Dear Marta,

Far below the critical angle, and for weak absorption, the depth at which the intensity in your metal coating falls to 1/e of its surface value is

$$\ell_0=\frac{1}{4\sqrt{\pi r_e n_a f_1}},\qquad \ell_0\simeq\frac{\lambda}{4\pi\sqrt{2\delta}}\quad(\delta\ll1).$$

Here $r_e$ is the classical electron radius, $n_a$ the number of atoms per volume, $f_1$ the real part of the atomic scattering factor, $\lambda$ the vacuum wavelength and $\delta$ the amount by which the real part of the refractive index lies below one. At fixed $n_a$ the wavelength enters $\ell_0$ through $f_1$ alone. The derivation below starts from the response of one atom and ends with a model coating at 13.5 nm.

## Premises and conventions

1. Fields vary as $e^{-i\omega t}$, with $\omega=2\pi c/\lambda$ and $k=\omega/c=2\pi/\lambda$. With this sign, absorption gives the permittivity a positive imaginary part.
2. The coating is homogeneous, isotropic and nonmagnetic. It fills $z>0$ behind a flat surface, with vacuum at $z<0$. A finite thickness comes in later.
3. A plane wave arrives at the grazing angle $\theta$, measured from the surface, with $0<\theta\le\pi/2$. The plane of incidence is the $xz$ plane.
4. The atoms respond linearly as dipoles, and the field that drives each atom is the macroscopic field $E$.
5. "Intensity" means $|E|^2$, and depth is measured along $z$, normal to the surface.

## From one atom to the permittivity

A free electron of charge $-e$ and mass $m$ obeys $m\ddot x=-eE$. For a harmonic field this becomes $-m\omega^2x=-eE$, so $x=eE/(m\omega^2)$. Its dipole moment is

$$p=-ex=-\frac{e^2}{m\omega^2}E .$$

The scattering factor expresses the response of a whole atom in units of this free-electron response:

$$p_{\rm atom}=-\frac{e^2}{m\omega^2}\,(f_1-if_2)\,E. \tag{1}$$

Both $f_1$ and $f_2$ may depend on $\omega$. I take $f_1>0$ and $f_2>0$; the second condition gives $p_{\rm atom}/E$ a positive imaginary part, which is absorption in the convention above.

The polarisation is $P=n_ap_{\rm atom}$, and the relative permittivity is $\varepsilon=1+P/(\varepsilon_0E)$. Hence

$$\varepsilon=1-\frac{n_ae^2}{\varepsilon_0m\omega^2}(f_1-if_2).$$

Now insert $r_e=e^2/(4\pi\varepsilon_0mc^2)$ and $\omega=2\pi c/\lambda$:

$$\frac{e^2}{\varepsilon_0m\omega^2}=\frac{4\pi r_ec^2}{\omega^2}=\frac{r_e\lambda^2}{\pi}.$$

The permittivity therefore reads

$$\varepsilon=1-\Delta+i\Gamma,\qquad \Delta=\frac{r_e\lambda^2n_af_1}{\pi},\qquad \Gamma=\frac{r_e\lambda^2n_af_2}{\pi}. \tag{2}$$

I also take $\Delta<1$, so that a critical angle exists. The ratio $\Gamma/\Delta=f_2/f_1$ contains no explicit wavelength.

## Link to the refractive index

Write the refractive index as $\mathsf n=1-\delta+i\beta$. Since $\varepsilon=\mathsf n^2$, the real and imaginary parts give

$$\Delta=2\delta-\delta^2+\beta^2,\qquad \Gamma=2(1-\delta)\beta. \tag{3}$$

To first order in $\delta$ and $\beta$ these become $\Delta\simeq2\delta$ and $\Gamma\simeq2\beta$, so that $\delta\simeq r_e\lambda^2n_af_1/(2\pi)$.

One convention needs care when you insert numbers. In this letter equation (1) defines $f_1$, so the permittivity is linear in it. If $f_1$ is instead defined by setting $\delta$ equal to $r_e\lambda^2n_af_1/(2\pi)$, the two definitions agree to first order and differ at second order, as (3) shows.

## The field inside the coating

Take first the electric field along $y$ (s polarisation). Maxwell's equations in a homogeneous medium give

$$\nabla^2E+k^2\varepsilon E=0.$$

The incident wave varies along the surface as $e^{ikx\cos\theta}$. The boundary conditions must hold at every $x$, so the field in the coating carries the same factor. Writing $E(x,z)=E(z)\,e^{ikx\cos\theta}$ leaves

$$\frac{d^2E}{dz^2}+q^2E=0,\qquad q^2=k^2(\varepsilon-\cos^2\theta).$$

With (2) and $1-\cos^2\theta=\sin^2\theta$,

$$q^2=k^2\left(\sin^2\theta-\Delta+i\Gamma\right). \tag{4}$$

The two solutions are $e^{iqz}$ and $e^{-iqz}$. Because $\Gamma>0$, $q^2$ is not a nonnegative real number, and exactly one of its square roots has a positive imaginary part. Call that root $q$. The other solution grows without bound as $z\to\infty$ and is excluded in a half-space. Thus

$$E(z)=E(0)\,e^{iqz},\qquad |E(z)|^2=|E(0)|^2e^{-2z\,{\rm Im}\,q}.$$

The 1/e intensity depth is

$$\ell=\frac{1}{2\,{\rm Im}\,q}. \tag{5}$$

The factor 2 comes from squaring the amplitude: the amplitude itself falls to 1/e at $2\ell$.

For p polarisation the magnetic field lies along $y$ and obeys the same wave equation inside the coating. The electric field follows from the curl of the magnetic field divided by the constant $\varepsilon$, so each of its components carries the same factor $e^{iqz}$. Equation (5) therefore holds for both polarisations.

## The imaginary part of the square root

Set $q/k=a+ib$ and $A=\Delta-\sin^2\theta$. Equation (4) becomes $(a+ib)^2=-A+i\Gamma$, that is

$$a^2-b^2=-A,\qquad 2ab=\Gamma.$$

The modulus of the same equation gives $a^2+b^2=\sqrt{A^2+\Gamma^2}$. Subtracting the first relation from this removes $a$:

$$b^2=\frac{\sqrt{A^2+\Gamma^2}+A}{2}.$$

We chose $b>0$, and $2ab=\Gamma>0$ then makes $a>0$ too. With $k=2\pi/\lambda$, equation (5) gives

$$\ell(\theta)=\frac{\lambda}{4\pi b}=\frac{\lambda}{4\pi}\sqrt{\frac{2}{\sqrt{A^2+\Gamma^2}+A}}. \tag{6}$$

This holds at every grazing angle under the stated premises. No expansion in $\delta$, $\theta$ or $f_2$ has been made.

## Total external reflection

Let absorption vanish, $\Gamma\to0$. The sign of $A$ then separates two regimes, and the border $A=0$ defines the critical angle:

$$\sin\theta_c=\sqrt\Delta .$$

For small $\delta$ and no absorption this is $\theta_c\simeq\sqrt{2\delta}$. Below it $A>0$, and the solution becomes

$$q=ik\sqrt{\Delta-\sin^2\theta}.$$

To see that reflection is total, return to s polarisation. In vacuum the field is $E_0(e^{ik_zz}+re^{-ik_zz})$ with $k_z=k\sin\theta$. Continuity of $E$ and of $dE/dz$ at $z=0$, which expresses continuity of the tangential electric and magnetic fields, requires

$$1+r=T,\qquad k_z(1-r)=qT,$$

where $T=E(0)/E_0$. The solution is

$$r=\frac{k_z-q}{k_z+q},\qquad T=\frac{2k_z}{k_z+q}. \tag{7}$$

For real $k_z$ and purely imaginary $q$, the numerator and denominator of $r$ are complex conjugates. Hence $|r|=1$. The denominator of $T$ has the squared modulus $k^2\sin^2\theta+k^2(\Delta-\sin^2\theta)=k^2\Delta$, so

$$|T|^2=\frac{4\sin^2\theta}{\Delta}. \tag{8}$$

The surface intensity vanishes as $\theta\to0$, while the distance over which it decays tends to a finite value. The depth describes the shape of the intensity profile; equation (8) supplies its height.

## Why the wavelength cancels

Let $\theta\to0$ and $\Gamma\to0$ in (6). Since $A\to\Delta>0$, the expression is continuous at this point, and the order of the two limits does not matter. We get $b\to\sqrt\Delta$ and

$$\ell_0=\frac{\lambda}{4\pi\sqrt\Delta}.$$

From (2), $\sqrt\Delta=\lambda\sqrt{r_en_af_1/\pi}$. Therefore

$$\ell_0=\frac{\lambda}{4\pi\lambda}\sqrt{\frac{\pi}{r_en_af_1}}=\frac{1}{4\sqrt{\pi r_en_af_1}}. \tag{9}$$

The cancellation has two parts. A longer wavelength stretches the scale $1/k$ in proportion to $\lambda$. It also raises $\sqrt\Delta$ in proportion to $\lambda$ at fixed $f_1$, which makes the decay per scale length stronger by the same factor.

The form with $\delta$ follows from (3). Without absorption $\Delta=2\delta(1-\delta/2)$, hence

$$\frac{\lambda}{4\pi\sqrt{2\delta}}=\ell_0\sqrt{1-\frac{\delta}{2}}. \tag{10}$$

The two expressions at the head of this letter thus agree to leading order in $\delta$.

Equation (9) also has a mechanical reading. Define a plasma frequency that counts $f_1$ electrons per atom, $\omega_p^2=n_af_1e^2/(\varepsilon_0m)$. Then $\Delta=\omega_p^2/\omega^2$, and

$$\ell_0=\frac{c}{2\omega_p}.$$

The drive frequency has dropped out, and the density of responding electrons sets the depth. When $f_1$ varies with wavelength, differentiating (9) at fixed $n_a$ gives

$$\frac{d\ln\ell_0}{d\ln\lambda}=-\frac12\,\frac{d\ln f_1}{d\ln\lambda}.$$

## What "far below" and "weak" mean

Two dimensionless numbers measure the distance from the limit:

$$s=\frac{\sin^2\theta}{\Delta}=\frac{\sin^2\theta}{\sin^2\theta_c},\qquad g=\frac{\Gamma}{\Delta}=\frac{f_2}{f_1}.$$

Since $A=\Delta(1-s)$, dividing (6) by $\ell_0$ gives

$$\frac{\ell}{\ell_0}=\sqrt{\frac{2}{1-s+\sqrt{(1-s)^2+g^2}}}. \tag{11}$$

To expand it, use $\sqrt{(1-s)^2+g^2}\simeq1-s+g^2/2$ at lowest order in $s$ and $g^2$. The denominator is then $2-2s+g^2/2$, and the inverse square root gives

$$\frac{\ell}{\ell_0}=1+\frac s2-\frac{g^2}{8}+\dots, \tag{12}$$

where the omitted terms are of second or higher order in $s$ and $g^2$ together. The conditions are therefore $\sin^2\theta\ll\sin^2\theta_c$ and $f_2^2\ll f_1^2$. A finite angle lengthens the depth, and absorption shortens it.

If you hold the angle fixed and scan the wavelength, some explicit wavelength dependence remains, because $s\propto\lambda^{-2}$ at fixed $f_1$. Without absorption $\ell=\ell_0(1-s)^{-1/2}$, and

$$\left(\frac{\partial\ln\ell}{\partial\ln\lambda}\right)_{\theta,f_1}=-\frac{s}{1-s}. \tag{13}$$

This slope vanishes as $s\to0$. In a scan towards shorter wavelength at fixed $f_1$, the critical angle falls, and the condition $s\ll1$ must be met at the short-wavelength end.

## Decay without absorption

The depth $\ell_0$ contains no $f_2$. To see what it says about energy, take s polarisation and compute the time-averaged energy flux into the coating. Faraday's law gives $H_x=-qE/(\omega\mu_0)$, so

$$S_z=\frac{{\rm Re}\,q}{2\omega\mu_0}|E|^2 .$$

Without absorption and below the critical angle ${\rm Re}\,q=0$. No net energy flows inward, although the intensity decays: the decay is that of an evanescent field.

With absorption, the power dissipated per volume is $\tfrac12\omega\varepsilon_0\Gamma|E|^2$. Its integral over all depths is

$$\frac{\omega\varepsilon_0\Gamma}{2}|E(0)|^2\int_0^\infty e^{-2z\,{\rm Im}\,q}dz=\frac{\omega\varepsilon_0\Gamma}{4\,{\rm Im}\,q}|E(0)|^2 .$$

The imaginary part of (4) reads $2\,{\rm Re}\,q\,{\rm Im}\,q=k^2\Gamma$, and $k^2=\omega^2\varepsilon_0\mu_0$. Substituting both turns this integral into $S_z(0)$. The energy that enters is the energy dissipated, and a fraction $1-e^{-z/\ell}$ of it is deposited above depth $z$. In the limit of (9) this fraction tends to $1-e^{-z/\ell_0}$, so the density of responding electrons sets how the absorbed power is distributed in depth.

Normal incidence gives the contrast. There $\theta=\pi/2$ and $q=k\mathsf n$, so (5) yields $\ell_\perp=\lambda/(4\pi\beta)$. With $\beta=\Gamma/[2(1-\delta)]$ from (3),

$$\ell_\perp=\frac{1-\delta}{2r_e\lambda n_af_2}. \tag{14}$$

This length does contain $f_2$, and an explicit factor $1/\lambda$ remains.

## A coating of finite thickness

Let the coating have thickness $D$ and rest on a thick, passive, nonmagnetic substrate. For s polarisation the substrate field varies as $e^{iq_sz}$, with ${\rm Re}\,q_s\ge0$ and ${\rm Im}\,q_s\ge0$. Inside the coating a returning wave now joins the first:

$$E(z)\propto e^{iqz}+\rho\,e^{iq(2D-z)} .$$

At $z=D$ both $E$ and $dE/dz$ are continuous, so $q(1-\rho)=q_s(1+\rho)$ and

$$\rho=\frac{q-q_s}{q+q_s}.$$

The moduli satisfy

$$|q-q_s|^2-|q+q_s|^2=-4\left({\rm Re}\,q\,{\rm Re}\,q_s+{\rm Im}\,q\,{\rm Im}\,q_s\right)\le0,$$

because none of the four parts is negative. Hence $|\rho|\le1$. At depth $z$ the returning amplitude, relative to the forward one, is at most

$$\eta(z)=e^{-2(D-z)\,{\rm Im}\,q}=e^{-(D-z)/\ell}. \tag{15}$$

For $D\gg\ell$ this is small at $z=\ell$, and the half-space depth then describes the coating.

## A model metal coating at 13.5 nm

Take a model metal coating with an assumed atomic density of 5.5 × 10²² cm$^{-3}$ and assumed scattering factors $f_1=$ 14 and $f_2=$ 1. The thickness is 30 nm, the grazing angle is 3° and the light is s-polarised. All results below belong to this model.

Equation (9) gives

$$\ell_0=\frac{1}{4\sqrt{\pi r_en_af_1}}$$

with the value 3.03 nm. To compare wavelengths, I keep the same assumed $f_1$ and $f_2$ at 9 nm and evaluate (2), (6) and $\lambda/(4\pi\sqrt\Delta)$ separately at each wavelength:

| Quantity | 13.5 nm | 9 nm |
|---|---:|---:|
| $\Delta$ | 0.126 | 0.0559 |
| Critical angle $\theta_c$ (degrees) | 20.8 | 13.7 |
| $s=\sin^2\theta/\Delta$ | 0.0218 | 0.0490 |
| Limiting depth $\lambda/(4\pi\sqrt\Delta)$ (nm) | 3.03 | 3.03 |
| Depth $\ell$ at the stated angle (nm) | 3.06 | 3.10 |

The critical angle moves with wavelength and the limiting depth does not. The depths in the last row exceed the limit by 1.04 % and 2.47 %. The excess is larger at the shorter wavelength, as (13) requires.

The plot below shows the depth $\ell$ from (6) against the grazing angle at 13.5 nm and 9 nm, with $n_a$, $f_1$ and $f_2$ held at the model values. At small angles the two curves run together close to $\ell_0$. They separate as the angle grows, and each climbs steeply around its own critical angle, the shorter wavelength first.

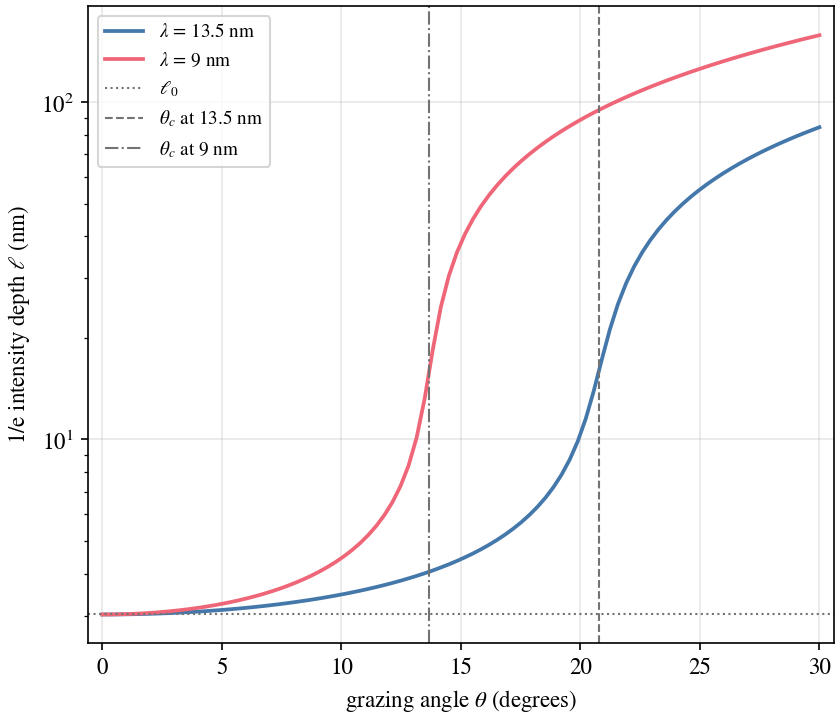

At 13.5 nm the index decrement is $\delta=$ 0.0650, and the small-$\delta$ expression $\lambda/(4\pi\sqrt{2\delta})$ gives 2.98 nm. From (7), the intensity just inside the surface of a half-space is 0.0859 times the incident intensity. In a half-space of the same model material, the 1/e depth at normal incidence is 223 nm.

At $z=\ell$ the bound (15) on the relative returning amplitude is 1.50 × 10⁻⁴, so the half-space profile applies to this coating at that depth with a relative amplitude error no larger than this. The model coating therefore has a 1/e intensity depth of 3.06 nm at 3° grazing incidence, against the limiting value of 3.03 nm.

Yours,
Henrik